# How does in-plane compression select the orientation of hydrogen platelets in (001) germanium?

I'm working on layer splitting with hydrogen-implanted (001) germanium, held at 200 °C while platelets nucleate. The implanted layer is under equal in-plane compression of magnitude $s$. Suppose a platelet nucleus can form on the surface-parallel (001) plane, on the vertical planes (100) and (010), or on any of the four {111} planes, and that without stress it would cost the same on each.

By what factor does the stress favour the (001) nuclei over each other variant? I would like to see where the angle enters, and what the factors come to for a plausible layer.

## Answer

Let $v$ be the opening volume of the nucleus and $\alpha$ the angle between its normal and the wafer normal. The stress adds the work $sv\sin^2\alpha$ to the cost of nucleation. The expected number of (001) nuclei therefore exceeds that of each vertical {100} variant by the factor $e^{sv/kT}$, and that of each {111} variant by $e^{2sv/(3kT)}$. Here is the derivation.

### Premises and conventions

Tensile stress is positive, $\hat z$ is the wafer normal, and $s>0$ means compression.

1. **Stress.** Before nucleation the stress is uniform over the region of the nucleus:
$$\boldsymbol\sigma=-s\,(\mathbf 1-\hat z\hat z^{T}).$$
The outer surfaces of the wafer carry no load.
2. **Nucleus.** At the top of its nucleation barrier, the nucleus is a thin cut with unit normal $\hat n$. Its faces have separated along $\hat n$ by $w(\mathbf r)$, without sliding. The opening volume $v=\int w\,dA$ is the same for every orientation, and $w$ does not depend on $s$.
3. **Elasticity.** Strains are small and the solid is linearly elastic.
4. **Intrinsic cost.** The nucleation work at $s=0$ is $W_0$ for every orientation considered. It contains the broken bonds, the hydrogen in the nucleus and the elastic energy of the opening itself. The first two contributions do not depend on $s$.
5. **Kinetics.** Each variant nucleates at the rate $B(t)\,e^{-W/kT}$, with the same $B(t)$ for all variants. This common factor holds the site density, the attempt frequency and the hydrogen supply. $T$ and $s$ are constant, and nuclei are counted as they form.

### Step 1: the work of opening a cut in a stressed solid

Across a plane with normal $\hat n$, the material on the $+\hat n$ side exerts the traction $\boldsymbol\sigma\hat n$ on the material on the $-\hat n$ side. Make the cut, and let an external agent supply the tractions that the two sides exerted on each other. The faces then stay where they are, so this step does no elastic work.

Now open the cut gradually. At stage $\lambda$, running from 0 to 1, the displacements of the upper face (on the $+\hat n$ side) and the lower face satisfy
$$\mathbf u_+-\mathbf u_-=\lambda\,w\,\hat n .$$
By linearity, the stress at this stage is $\boldsymbol\sigma+\lambda\boldsymbol\sigma^{(1)}$, where $\boldsymbol\sigma^{(1)}$ is the stress that the full opening would cause in an initially unstressed wafer.

The agent applies $(\boldsymbol\sigma+\lambda\boldsymbol\sigma^{(1)})\hat n$ to the lower face and the opposite traction to the upper face. Its work per area during $d\lambda$ is therefore
$$(\boldsymbol\sigma+\lambda\boldsymbol\sigma^{(1)})\hat n\cdot(d\mathbf u_--d\mathbf u_+)
=-w\,\hat n\cdot(\boldsymbol\sigma+\lambda\boldsymbol\sigma^{(1)})\hat n\,d\lambda .$$

Define $q=-\hat n\cdot\boldsymbol\sigma^{(1)}\hat n$, the pressure needed for the full opening in the unstressed wafer. Integration over $\lambda$ and over the cut gives
$$W_{\rm el}=-v\,\hat n\cdot\boldsymbol\sigma\hat n+\frac12\int q\,w\,dA .$$

No load acts on the outer surfaces, so this work equals the change in elastic energy. The second term does not contain $s$ and already belongs to $W_0$. The factor $\frac12$ appears there because that pressure grows from zero during the opening. The first term has no such factor because the original stress is present from the start. The stress-dependent work is thus
$$\Delta W(\hat n)=-v\,\hat n\cdot\boldsymbol\sigma\hat n .$$

### Step 2: the angle

Insert the stress of premise 1 and use $\hat n\cdot\hat z=\cos\alpha$:
$$\hat n\cdot\boldsymbol\sigma\hat n=-s\left[1-(\hat n\cdot\hat z)^2\right]=-s\sin^2\alpha .$$
Hence
$$\boxed{\Delta W=s\,v\sin^2\alpha}$$

The azimuth drops out because the two in-plane stresses are equal. For $s>0$ the work has its minimum, zero, at $\alpha=0$: a surface-parallel nucleus opens along the direction in which the layer carries no stress.

On an inclined plane the traction also has a tangential part, of magnitude $s\sin\alpha\cos\alpha$. It does no net work, because the faces do not slide over each other.

### Step 3: the crystal planes

In a cubic crystal the normal of $(hkl)$ is parallel to $[hkl]$, so
$$\cos^2\alpha=\frac{l^2}{h^2+k^2+l^2}.$$
Opposite normals describe the same plane, which leaves these variants:

| Planes | Variants | $\sin^2\alpha$ | $\Delta W$ |
|---|---|---|---|
| (001) | 1 | 0 | 0 |
| vertical {100} | 2 | 1 | $sv$ |
| {111} | 4 | 2/3 | $2sv/3$ |

### Step 4: from work to numbers

The expected number of nuclei of variant $i$ formed by time $t$ is
$$N_i=e^{-(W_0+\Delta W_i)/kT}\int_0^t B(t')\,dt' .$$
The integral and $W_0$ are common to all variants and cancel in a ratio:
$$\boxed{\frac{N_{001}}{N_{100}}=e^{sv/kT},\qquad \frac{N_{001}}{N_{111}}=e^{2sv/(3kT)}}$$

Here $N_{100}$ and $N_{111}$ each refer to **one** variant. To compare whole families, multiply by the number of variants. With $x=sv/kT$, the (001) share among these seven variants is
$$f_{001}=\frac{1}{1+2e^{-x}+4e^{-2x/3}} .$$
At $x=0$ it is 1/7.

The (001) nuclei outnumber all four {111} variants together when $4e^{-2x/3}<1$, that is, when
$$s>s_*=\frac{3kT\ln 2}{v}.$$

### Numerical illustration: a germanium layer at 200 °C

To obtain $s$, let the implanted layer have an assumed free in-plane expansion $\varepsilon_0=$ 0.5 %. The thick crystal below is taken to hold it at its original lateral size, so its elastic in-plane strain is $-\varepsilon_0$ in both directions. The top surface is free, which fixes the elastic normal strain $e_z$:
$$0=C_{11}e_z-2C_{12}\varepsilon_0
\quad\Rightarrow\quad e_z=\frac{2C_{12}}{C_{11}}\varepsilon_0 .$$
The in-plane stress is $-(C_{11}+C_{12})\varepsilon_0+C_{12}e_z=-s$, so
$$s=\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)\varepsilon_0 .$$

For germanium, $C_{11}=$ 129 GPa and $C_{12}=$ 48 GPa (compiled values, Råsander 2015). They are listed without a temperature; the model assumes that they apply to the implanted layer at 200 °C. The opening volume is also assumed: $v=$ 0.05 nm³.

The calculation then runs as follows:

- **Compression:** $s=$ 0.706 GPa
- **Work on a vertical plane:** $sv=$ 220 meV
- **Thermal energy:** $kT=$ 40.8 meV at 473.15 K
- **Exponent:** $x=sv/kT=$ 5.41

| Comparison | Result |
|---|---|
| (001) to each vertical {100} variant | 223 |
| (001) to each {111} variant | 36.8 |
| (001) to all four {111} variants together | 9.19 |
| (001) share among the seven variants | 89.5 % |

The threshold is $s_*=$ 0.272 GPa. The model layer's compression lies above it, so its (001) nuclei outnumber all the {111} nuclei combined. These ratios belong to the model layer with the assumed $\varepsilon_0$ and $v$.

The (001) share rises with compression and overtakes the combined {111} share at $s_*$, while the shares of both other families fall. The curves show each family's share of the nuclei against $s$, with $v=$ 0.05 nm³ and the temperature of 200 °C held fixed.

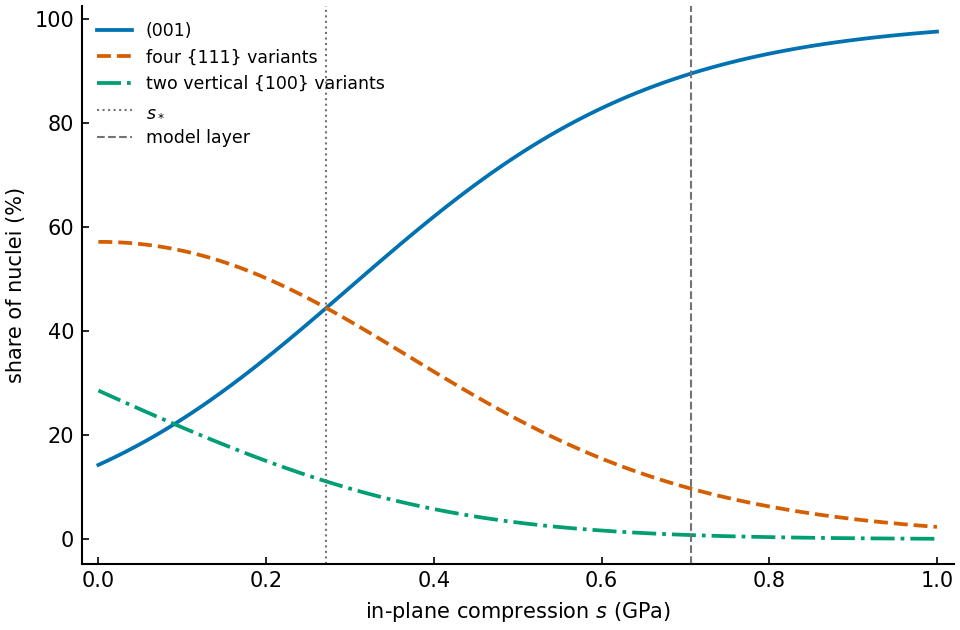

